\section*{Nuclear-spin back-action of sudden donor ionisation}

A donor electron and its nucleus share hybridised spin states. If the electron is suddenly removed from such a state, the nucleus can be left in the opposite spin state to the one that labels the pair. This guide derives the probability of that flip. At each \textbf{Predict} prompt, write down your answer before reading on.

\subsection*{1. Model and conventions}

The model donor is of the kind set by neutral ${}^{31}$P in strained silicon: one bound electron with spin $S=1/2$ and one nucleus with spin $I=1/2$. A magnetic field $B>0$ points along $z$. Spin operators are dimensionless, and every energy is divided by Planck's constant $h$, so the Hamiltonian is a frequency:
\begin{equation}
H=\gamma_e B\,S_z-\gamma_n B\,I_z+A\,\mathbf S\cdot\mathbf I .
\label{eq:H}
\end{equation}
Here $\gamma_e=g_e\mu_B/h$ and $\gamma_n=g_n\mu_N/h$ are both taken positive. The opposite signs of the two Zeeman terms state that the electron's moment is antiparallel to its spin and the nuclear moment is parallel to its spin.

Strain enters through the isotropic coupling alone:
\begin{equation}
A=\eta A_0,\qquad A_0>0,\qquad 0<\eta<1 ,
\label{eq:strain}
\end{equation}
where $A_0$ is the coupling without strain. The model keeps $\gamma_e$ and $\gamma_n$ unchanged by strain.

Ionisation obeys three premises.
\begin{enumerate}
\item It is sudden: evolution under $H$ during the removal is replaced by the identity.
\item It is spin-independent: both electron spin states leave with the same amplitude, and each keeps its spin.
\item It is final: the electron does not return, and it no longer interacts with the nucleus.
\end{enumerate}

Arrows $\uparrow,\downarrow$ denote $S_z=\pm1/2$, and double arrows $\Uparrow,\Downarrow$ denote $I_z=\pm1/2$.

\subsection*{2. Find the states that mix}

Write the coupling with raising and lowering operators:
\begin{equation}
\mathbf S\cdot\mathbf I=S_zI_z+\frac12\left(S_+I_-+S_-I_+\right).
\label{eq:ladder}
\end{equation}

\textbf{Predict:} which of the four product states can the second term connect?

Each product of ladder operators raises one spin and lowers the other. It therefore exchanges $|\uparrow\Downarrow\rangle$ and $|\downarrow\Uparrow\rangle$, and it gives zero on the two parallel states. Equivalently, $H$ commutes with $S_z+I_z$. The parallel states $|\uparrow\Uparrow\rangle$ and $|\downarrow\Downarrow\rangle$ are thus eigenstates as they stand, and removing the electron from either leaves the nuclear spin unchanged.

Now take the antiparallel pair in the order $|\uparrow\Downarrow\rangle$, $|\downarrow\Uparrow\rangle$. In the first state the Zeeman terms give $+\gamma_eB/2+\gamma_nB/2$; in the second they give the negative of this. The product $S_zI_z$ equals $-1/4$ in both. The ladder term has matrix element $1/2$ between them. With
\begin{equation}
\Delta=(\gamma_e+\gamma_n)B
\label{eq:Delta}
\end{equation}
the block is
\begin{equation}
H_{\mathrm{anti}}=-\frac A4+\frac12
\left(\begin{array}{cc}\Delta & A\\ A&-\Delta\end{array}\right).
\label{eq:block}
\end{equation}
The sum $\gamma_e+\gamma_n$ appears because exchanging the two antiparallel states reverses both spins, and the two Zeeman changes then have the same sign.

\subsection*{3. Diagonalise with one angle}

\textbf{Predict:} the matrix in (\ref{eq:block}) has the form of a spin in a field with components $\Delta$ and $A$. Which angle describes its eigenvectors?

Introduce $R$ and $x$ by
\begin{equation}
\Delta=R\cos x,\qquad A=R\sin x,\qquad R=\sqrt{\Delta^2+A^2},
\label{eq:polar}
\end{equation}
with $0<x<\pi/2$ because $\Delta$ and $A$ are positive. Dividing the two relations gives
\begin{equation}
\tan x=\frac{A}{(\gamma_e+\gamma_n)B}.
\label{eq:tan}
\end{equation}
Try a vector with half the angle. The subtraction formulas for cosine and sine give
\begin{equation}
\left(\begin{array}{cc}\cos x&\sin x\\ \sin x&-\cos x\end{array}\right)
\left(\begin{array}{c}\cos\frac x2\\ \sin\frac x2\end{array}\right)
=\left(\begin{array}{c}\cos\left(x-\frac x2\right)\\ \sin\left(x-\frac x2\right)\end{array}\right)
=\left(\begin{array}{c}\cos\frac x2\\ \sin\frac x2\end{array}\right).
\label{eq:half}
\end{equation}
This vector has eigenvalue $+1$. The matrix is symmetric with zero trace, so the orthogonal vector has eigenvalue $-1$. The normalised eigenstates of $H$ are therefore
\begin{equation}
\begin{array}{rcl}
|+\rangle&=&\cos\frac x2\,|\uparrow\Downarrow\rangle+\sin\frac x2\,|\downarrow\Uparrow\rangle,\\[4pt]
|-\rangle&=&-\sin\frac x2\,|\uparrow\Downarrow\rangle+\cos\frac x2\,|\downarrow\Uparrow\rangle,
\end{array}
\label{eq:states}
\end{equation}
with frequencies
\begin{equation}
\nu_\pm=-\frac A4\pm\frac12\sqrt{\Delta^2+A^2}.
\label{eq:freq}
\end{equation}

A flip needs a reference. As $A\to0$ at fixed $B$, $x\to0$, so $|+\rangle\to|\uparrow\Downarrow\rangle$ and $|-\rangle\to|\downarrow\Uparrow\rangle$. These limits define the nuclear labels: $\Downarrow$ for $|+\rangle$ and $\Uparrow$ for $|-\rangle$. A flip means that the ionised donor's nucleus is found opposite to its label.

\subsection*{4. Remove the electron}

Start in $|+\rangle$. Let $|\mathrm{out}_\uparrow\rangle$ and $|\mathrm{out}_\downarrow\rangle$ be the orthonormal states of the electron after it has left. The premises turn the pair state into
\begin{equation}
|\Psi\rangle=\cos\frac x2\,|\mathrm{out}_\uparrow\rangle|\Downarrow\rangle
+\sin\frac x2\,|\mathrm{out}_\downarrow\rangle|\Uparrow\rangle .
\label{eq:out}
\end{equation}

\textbf{Predict:} is the nucleus now in a coherent superposition of $\Uparrow$ and $\Downarrow$?

Trace over the departed electron. The cross terms carry the factor $\langle\mathrm{out}_\uparrow|\mathrm{out}_\downarrow\rangle=0$ and disappear, leaving
\begin{equation}
\rho_n=\cos^2\frac x2\,|\Downarrow\rangle\langle\Downarrow|
+\sin^2\frac x2\,|\Uparrow\rangle\langle\Uparrow| .
\label{eq:rho}
\end{equation}
The nucleus is in a mixture. Its label was $\Downarrow$, so the weight of $\Uparrow$ is the flip probability:
\begin{equation}
P=\sin^2\frac x2 .
\label{eq:P}
\end{equation}
Starting in $|-\rangle$ gives the same value, because the component opposite to its label $\Uparrow$ has amplitude $-\sin(x/2)$.

Two timing questions remain. Before removal, an eigenstate acquires an overall phase, so $P$ does not depend on when the electron leaves. After removal, the nuclear Hamiltonian is $-\gamma_nB\,I_z$, which commutes with $I_z$, so the populations in (\ref{eq:rho}) stay fixed.

Equation (\ref{eq:out}) also links the two spins. If the electron leaving $|+\rangle$ is measured as $\downarrow$ immediately after removal, the nucleus has flipped; if it is measured as $\uparrow$, the nucleus has kept its label.

\subsection*{5. See why suddenness matters}

\textbf{Predict:} suppose $A$ is first lowered to zero arbitrarily slowly with the electron still bound, and the electron is removed afterwards. What is the flip probability?

During the lowering, the two antiparallel levels stay separated by $\sqrt{\Delta^2+A^2}\ge\Delta>0$, and the conservation of $S_z+I_z$ prevents transitions to the parallel states. By the adiabatic theorem, $|+\rangle$ follows its own branch to $|\uparrow\Downarrow\rangle$. The later removal leaves $\Downarrow$, and the flip probability tends to zero. Sudden removal instead freezes the nuclear populations of the hybridised state.

\subsection*{6. Put the result in terms of field and coupling}

Define
\begin{equation}
\epsilon=\tan x=\frac A\Delta,\qquad s=\sqrt{1+\epsilon^2}=\frac1{\cos x}.
\label{eq:eps}
\end{equation}
The half-angle identity $\sin^2(x/2)=(1-\cos x)/2$ and the relation $s^2-1=\epsilon^2$ give
\begin{equation}
P=\frac12\left(1-\frac1s\right)=\frac{s-1}{2s}
=\frac{\epsilon^2}{2s(s+1)} .
\label{eq:closed}
\end{equation}

\textbf{Predict:} what power of $B$ governs $P$ at high field?

At high field $\epsilon\to0$ and $s\to1$, so the denominator tends to 4:
\begin{equation}
P\simeq P_{\mathrm{hf}}=\frac{A^2}{4(\gamma_e+\gamma_n)^2B^2},
\qquad A\ll(\gamma_e+\gamma_n)B .
\label{eq:high}
\end{equation}
The flip probability falls as $B^{-2}$. Since $s>1$ at finite field, $P_{\mathrm{hf}}$ is an upper bound on $P$, with relative excess measured by
\begin{equation}
1-\frac{P}{P_{\mathrm{hf}}}=1-\frac{2}{s(s+1)} .
\label{eq:short}
\end{equation}
In the opposite limit $B\to0^+$, $s\to\infty$ and $P\to1/2$.

\subsection*{7. Include the strain}

\textbf{Predict:} does a smaller $A$ at fixed $B$ raise or lower $P$?

Differentiating (\ref{eq:closed}) at fixed $\Delta$ gives
\begin{equation}
\frac{\partial P}{\partial A}=\frac{A\Delta}{2(\Delta^2+A^2)^{3/2}}>0 ,
\label{eq:deriv}
\end{equation}
so strain that reduces $A$ lowers the flip probability. Let $s_0$ be the value of $s$ at coupling $A_0$. Then
\begin{equation}
\frac{P(\eta A_0)}{P(A_0)}=\eta^2\,\frac{s_0(s_0+1)}{s(s+1)} .
\label{eq:ratio}
\end{equation}
Because $s<s_0$, this ratio exceeds $\eta^2$; because $P$ increases with $A$, it is below 1. At high field both $s$ and $s_0$ tend to 1, and the ratio tends to $\eta^2$.

\subsection*{8. Numerical illustration: a strained donor}

Take a field of 0.5 T. The model donor has an assumed unstrained coupling $A_0$ of 120 MHz and an assumed strain factor $\eta$ of 0.8. Its assumed Zeeman coefficients are $\gamma_e$ = 28 GHz/T and $\gamma_n$ = 17 MHz/T.

\textbf{Predict:} use (\ref{eq:high}) to estimate $P$, then compare with the steps below.

The strained coupling is $A$ = 96 MHz, and (\ref{eq:Delta}) gives $\Delta$ = 14.0 GHz. The mixing angle from (\ref{eq:tan}) is $x$ = 0.00685 rad. Equation (\ref{eq:P}) then gives a flip probability of

\begin{center}
$P$ = 1.17 × 10⁻⁵,
\end{center}

which is an expected 11.7 flips per million sudden ionisations, each starting from a freshly prepared antiparallel eigenstate. The relative difference (\ref{eq:short}) from the high-field formula is 3.5 × 10⁻⁵.

The flip probability follows the $B^{-2}$ line at high field, bends below it around $\Delta=A$, which lies at 3.43 mT, and levels off towards 1/2 at lower fields. The curves show the full result (\ref{eq:P}) and the high-field formula (\ref{eq:high}) against $B$ for the strained donor, with $A$ = 96 MHz, $\gamma_e$ = 28 GHz/T and $\gamma_n$ = 17 MHz/T held fixed.

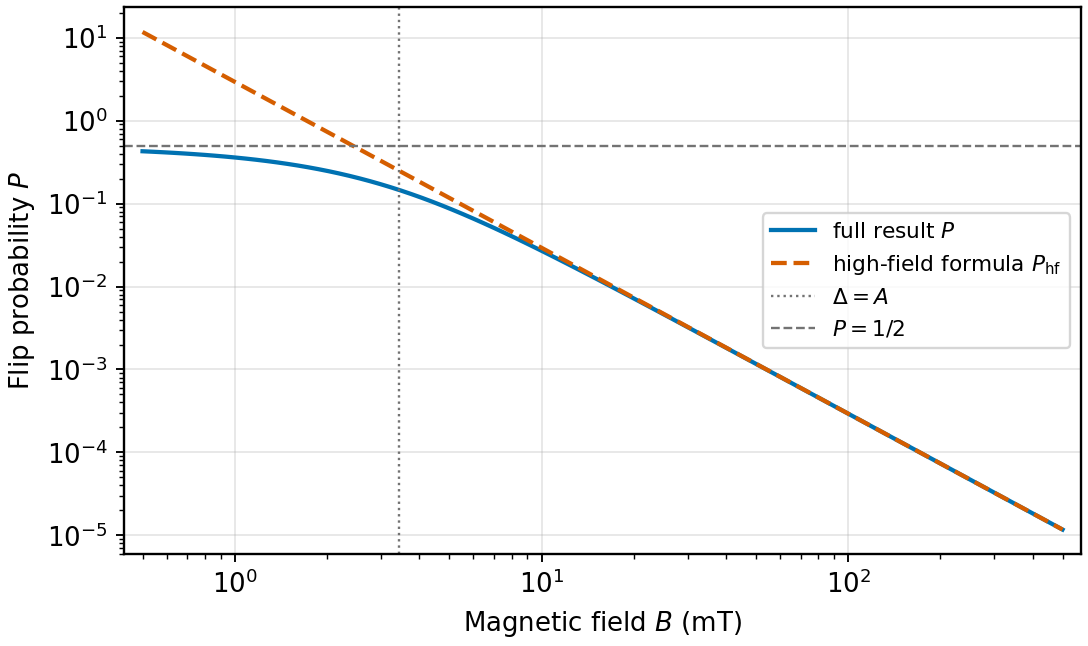

Without strain, the same model gives $P$ = 1.83 × 10⁻⁵. The ratio of the strained to the unstrained probability is 0.640, so the assumed reduction of the hyperfine coupling lowers the nuclear flip probability by 36.0 per cent.